\section*{Inversion doublets and missing $K=0$ levels: margin comments on limits and scaling}

\paragraph{Premises.}
Three equivalent nuclei of spin $I$ surround a central nucleus, as in H$_3$O$^+$. The electronic state and the other vibrations are totally symmetric. The inversion states are $s$ (even in the inversion coordinate, lower) and $a$ (odd, higher). With $B$, $C$ and the splitting $\Delta$ as constant wavenumbers,
\begin{equation}
\frac{E}{hc}=BJ(J+1)+(C-B)K^2+\begin{cases}0&(s)\\ \Delta&(a)\end{cases},\qquad K=|k|.
\end{equation}

\paragraph{``Dipole lines join $s$ to $a$.''}
Threefold symmetry cancels the in-plane dipole, which leaves $\mu_z$ and hence $\Delta K=0$. Since $\mu_z$ is odd in the inversion coordinate, its $s$--$s$ and $a$--$a$ elements vanish. The rotational factors are squared Clebsch--Gordan coefficients:
\begin{equation}
\langle JK10|J{+}1\,K\rangle^2=\frac{(J+1)^2-K^2}{(J+1)(2J+1)},\qquad
\langle JK10|JK\rangle^2=\frac{K^2}{J(J+1)}.
\end{equation}
The second holds for $J\ge1$. Thus $K=0$ has no line with $\Delta J=0$.

\paragraph{``Half the $K=0$ levels are missing.''}
A $K=0$ function is $Y_{JM}$ of the direction of the molecular $z$ axis. The permutation $(23)$ reverses this axis, which gives $(-1)^J$. It also reverses the inversion coordinate, so $a$ gains another minus sign:
\begin{equation}
(23):\quad s\to(-1)^J,\qquad a\to-(-1)^J .
\end{equation}
The cyclic permutation $(123)$ leaves both unchanged. Three protons have spin functions $4A_1+2E$ and none of species $A_2$. The $K=0$ levels therefore need the symmetric $A_1$ spin functions, and Fermi statistics then requires a rovibrational function odd under $(23)$. Odd-$J$ $s$ levels and even-$J$ $a$ levels survive. For $K=3,6,\dots$ the $\pm k$ pair supplies both signs, so $s$ and $a$ both survive. Other $K$ values are of species $E$ and survive too.

\paragraph{``The lines are doublets.''}
For $K\ge1$ the lines between $J$ and $J+1$ are, at $|2B(J+1)\pm\Delta|$. For $K=0$ each $J$ offers one level, hence one line. The signed difference between levels $J+1$ and $J$ is
\begin{equation}
\tilde\nu_J=2B(J+1)-(-1)^J\Delta .
\end{equation}

\paragraph{Dimensional analysis.}
$C$ cancels because $\Delta K=0$. Two ratios remain, besides the quantum numbers and $n=2I+1$:
\begin{equation}
\delta=\frac{\Delta}{2B},\qquad \sigma=\frac{hcB}{k_{\mathrm B}T},\qquad
\frac{|\tilde\nu_\pm|}{2B}=|J+1\pm\delta| .
\end{equation}
For $\delta<J+1$ this is a rotational line with relative shifts $\pm\delta/(J+1)$. For $\delta>J+1$ it is an inversion line at $\Delta$ with relative shifts $\pm(J+1)/\delta$. The crossover is $J+1=\delta$. Near it the lower component is sensitive to the splitting:
\begin{equation}
\frac{d\ln|\tilde\nu_-|}{d\ln\Delta}=\frac{\delta}{\delta-(J+1)} .
\end{equation}

\paragraph{Numbers for an H$_3$O$^+$ model.}
Assume $B=$ 11.2 cm$^{-1}$ and $\Delta=$ 55 cm$^{-1}$. Then $\delta=$ 2.46, and the crossover falls between $J+1=2$ and $J+1=3$.

\begin{center}
\begin{tabular}{llll}
Levels $J_K$ & Wavenumber & GHz & mm\\
$1_0s$, $0_0a$ & $\Delta-2B$ & 977 & 0.307\\
$2_1s$, $1_1a$ & $\Delta-4B$ & 306 & 0.980\\
$3_0s$, $2_0a$ & $6B-\Delta$ & 366 & 0.820
\end{tabular}
\end{center}

In the first two rows the $a$ level is the upper one, despite its smaller $J$. In the last row, raising $\Delta$ by a small fraction lowers the frequency by 4.51 times that fraction.

\paragraph{Temperature.}
Let $S_+$ and $S_-$ be the sums of $(2J+1)e^{-\sigma J(J+1)}$ over even and odd $J$. In equilibrium the $K=0$ populations of protonated species obey
\begin{equation}
\frac{N_a}{N_s}=e^{-2\delta\sigma}\frac{S_+}{S_-}.
\end{equation}
For large $\sigma$, keeping $J\le2$ gives
\begin{equation}
\frac{N_a}{N_s}\simeq\tfrac13e^{2\sigma(1-\delta)}\left(1+5e^{-6\sigma}\right).
\end{equation}
So the lowest $K=0$ level is $0_0a$ for $\delta<1$ and $1_0s$ for $\delta>1$.

For small $\sigma$, extend $S_+-S_-$ to all integers and apply Poisson summation:
\begin{equation}
\begin{aligned}
S_+-S_-&=e^{\sigma/4}\sum_{m=-\infty}^{\infty}(-1)^m\left(m+\tfrac12\right)e^{-\sigma(m+1/2)^2}\\
&=e^{\sigma/4}\left(\frac{\pi}{\sigma}\right)^{3/2}e^{-\pi^2/4\sigma}\left(1-3e^{-2\pi^2/\sigma}+\dots\right).
\end{aligned}
\end{equation}
Replacing $S_++S_-$ by its integral, $1/\sigma$, gives
\begin{equation}
\frac{S_+}{S_-}\simeq1+\frac{2\pi^{3/2}}{\sqrt\sigma}\,e^{-\pi^2/4\sigma}.
\end{equation}
The imprint of the missing levels on this ratio vanishes faster than any power of $\sigma$, leaving $N_a/N_s\simeq1-2\delta\sigma$. The direct series for $S_+-S_-$ begins $1-3e^{-2\sigma}$. Its relative correction equals that of the Poisson series at $\sigma=\pi$, which is 5.13 K in the model. The full sums give $N_a/N_s=$ 0.0147 at 15 K and 0.453 at 100 K.

The full ratio $S_+/S_-$ stays flat near 1 at small $\sigma$ and then climbs steeply. It is plotted against $\sigma$, its only parameter, together with the small-$\sigma$ form and the large-$\sigma$ form, the latter being the $J\le2$ result without the factor $e^{-2\delta\sigma}$. Both forms lie close to the full ratio around $\sigma=\tfrac12$; towards smaller $\sigma$ the large-$\sigma$ form turns upwards, and towards larger $\sigma$ the small-$\sigma$ form falls below the full sums.

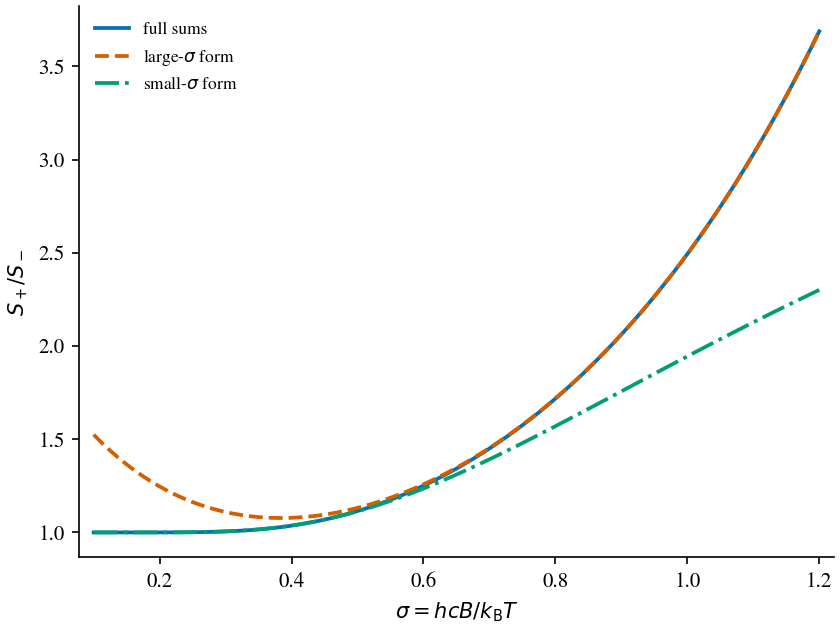

\paragraph{``Deuteration restores the levels.''}
Counting spin functions gives
\begin{equation}
g_{A_1}=\frac{n(n+1)(n+2)}6,\quad g_{A_2}=\frac{n(n-1)(n-2)}6,\quad g_E=\frac{n(n^2-1)}3 .
\end{equation}
For deuterons, $n=3$ and Bose statistics give rovibrational weights $A_1:A_2:E=10:1:8$. All $K=0$ levels exist: even-$J$ $s$ and odd-$J$ $a$ levels have weight 10, the others weight 1. The weak-to-strong ratio scales as
\begin{equation}
\frac{g_{A_2}}{g_{A_1}}=\frac{(n-1)(n-2)}{(n+1)(n+2)}=1-\frac6n+\frac{18}{n^2}+\dots\qquad(n\to\infty).
\end{equation}
It is zero at $n=2$ and, with $n$ treated as continuous, crosses one half at $n=$ 8.77.